Energy-selective spin readout: comments on visibility, waiting time and the rate ratio at the midpoint

The annotated result, for a dot holding one electron in its excited spin state e or its ground spin state g:

V(t) = [(Γe − Γg)/(Γe + W − Γg)] · [exp(−Γg t) − exp(−(Γe + W)t)]
t* = ln[(Γe + W)/Γg] / (Γe + W − Γg)
Γe/Γg = exp(Ez/2kT), with the Fermi level midway between the two spin levels

Comment 1, on the symbols.
Γe and Γg are the tunnel-out rates from e and g, W = 1/T1 is the relaxation rate from e to g, and Ez > 0 is the Zeeman splitting. Energies ε are counted from the Fermi level μ of the reservoir, which has temperature T. The premises are these: only the two spin states of one level take part; excitation from g to e is left out; tunnelling is sequential, with one bare rate Γ0 for both spins and both energies; the charge detector registers every emptying of the dot and nothing else. An electron leaves a level at ε at the rate Γ0[1 − f(ε)], where f(ε) = 1/[exp(ε/kT) + 1].

Comment 2, on "visibility".
A click means that the dot has emptied at least once before time t. Refilling therefore cannot undo a click. V(t) is the click probability after a start in e minus that after a start in g.

From g, the electron is still there with probability exp(−Γg t). From e, two populations have to be followed:

pe = exp(−(Γe + W)t)
dpg/dt = W pe − Γg pg, with pg(0) = 0

The second line has the solution

pg = [W/(Γe + W − Γg)] · [exp(−Γg t) − exp(−(Γe + W)t)].

The difference of the click probabilities is V = exp(−Γg t) − pe − pg. The common bracket then has the factor 1 − W/(Γe + W − Γg), which is the prefactor of V(t) above.

Comment 3, on "maximal".
For Γe > Γg the prefactor is positive. The slope of V has the sign of (Γe + W)exp(−(Γe + W)t) − Γg exp(−Γg t), which is positive before t* and negative after it. So t* is the maximum. Putting it in, with ρ = (Γe + W)/Γg, gives

Vmax = [(Γe − Γg)/(Γe + W)] · ρ^(−1/(ρ − 1)).

Comment 4, a WRONG attempt at the numbers.
The model system is a Si/SiGe dot at 0.6 T with an assumed g-factor of 2, an assumed reservoir temperature of 0.15 K, an assumed bare rate Γ0 of 1000 per second and an assumed T1 of 0.1 s. The splitting is Ez = gμB·B = 0.0695 meV, and μ lies midway.

(a) The excited level lies at +Ez/2, so Γe = Γ0/[1 + exp(−Ez/2kT)] = 936 per second.
(b) The chance of finding an empty reservoir state grows as exp(ε/kT), and the levels are Ez apart, so Γe/Γg = exp(Ez/kT) = 216. [wrong]
(c) Hence Γg = 4.34 per second. [wrong]
(d) The formulas for t* and V then give a waiting time of 5.72 ms and a visibility of 0.961. [wrong]

Comment 5, the symptom.
At the midpoint the two levels lie at +Ez/2 and −Ez/2. The Fermi function obeys f(ε) + f(−ε) = 1, so the two rates must add up to Γ0:

Γe + Γg = Γ0[2 − f(Ez/2) − f(−Ez/2)] = Γ0.

Line (a) therefore leaves Γ0 − Γe = 63.8 per second for the ground state. Line (c) offers 4.34 per second. The attempt contradicts itself.

Comment 6, the faulty line.
It is line (b). The fraction of empty states is

1 − f(ε) = exp(ε/kT)/[1 + exp(ε/kT)].

The numerator alone may stand for the whole when ε lies far below μ, in units of kT. The ground level is below μ, but the excited level is above it, where the denominator exceeds 2. Line (b) drops that denominator for both levels.

Comment 7, the mended derivation.
Keep both denominators and write x = Ez/2kT:

Γe = Γ0/(1 + exp(−x))
Γg = Γ0/(1 + exp(x))
Γe/Γg = (1 + exp(x))/(1 + exp(−x)) = exp(x)

The last step follows on taking exp(x) out of the numerator. The ratio is thus exp(Ez/2kT) = 14.7, and Γg = 63.8 per second, which agrees with the remainder found in comment 5. The formulas for t* and V now give

t* = 3.06 ms and Vmax = 0.759.

Comment 8, on where exp(Ez/kT) does belong.
Let the ground level lie a distance δ below μ, and the excited level at Ez − δ. Then

Γe/Γg = [1 + exp(δ/kT)] / [1 + exp((δ − Ez)/kT)].

Setting δ = Ez/2 returns exp(Ez/2kT). Letting δ grow without bound gives exp(Ez/kT), the ratio of line (b). In that limit Γe = Γ0/[1 + exp((δ − Ez)/kT)] goes to zero. Since ρ > 1, comment 3 gives Vmax < Γe/(Γe + W), so for W > 0 the visibility goes to zero as well. The larger ratio is bought with a signal that relaxes before it tunnels.

Comment 9, the size of the error.
Dividing the correct Γg by the one in line (c) gives exp(Ez/2kT): the slip understates the ground-state rate by a factor of 14.7. For the model dot this leads to the following.

Quantity | wrong attempt | mended
Γg (per second) | 4.34 | 63.8
waiting time (ms) | 5.72 | 3.06
maximal visibility | 0.961 | 0.759

The wrong waiting time also does harm when it is used. At 5.72 ms the attempt expects a ground-state electron to have clicked with probability 1 − exp(−Γg t) = 0.0245; with the correct Γg the probability is 0.305. The visibility obtained at that time is 0.682, against the promised 0.961 and the attainable 0.759.

How does the wrong Γg change the visibility as a function of the waiting time? The plot shows V(t) with the Γg of line (c) and with the correct one, for the model dot at 0.6 T and 0.15 K, with Γ0 = 1000 per second and T1 = 0.1 s; vertical lines mark the two waiting times. The correct curve peaks earlier and lower, and at the wrong waiting time it is already falling, while the wrong curve is at its broad maximum.

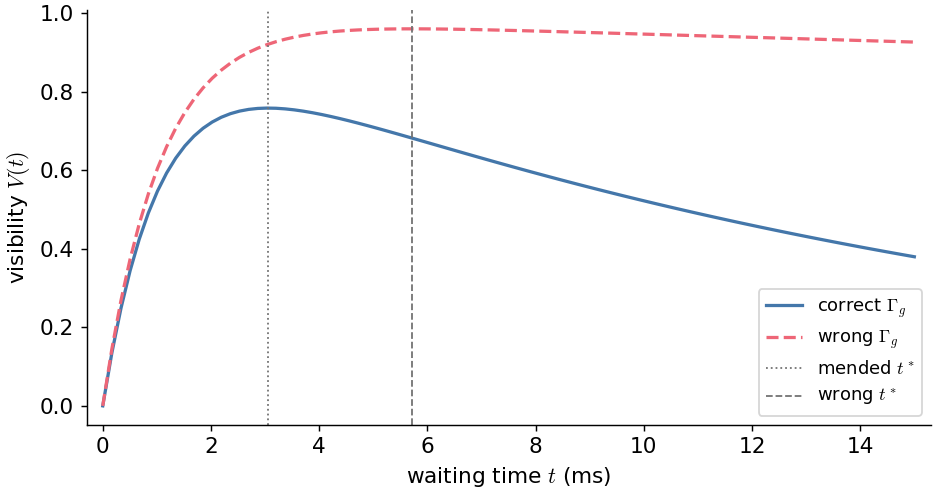

Comment 10, the slip read as a temperature.
Without relaxation, W = 0 and ρ = Γe/Γg, so comment 3 becomes

Vmax = (1 − exp(−x)) · exp(−x/(exp(x) − 1)), with x = Ez/2kT.

The maximum then depends on Ez/kT alone. Using exp(Ez/kT) for the ratio replaces x by 2x, which is the same as halving T. For W = 0, the slip thus promises the maximal visibility of a reservoir at 0.0750 K instead of 0.15 K: 0.971 in place of 0.766.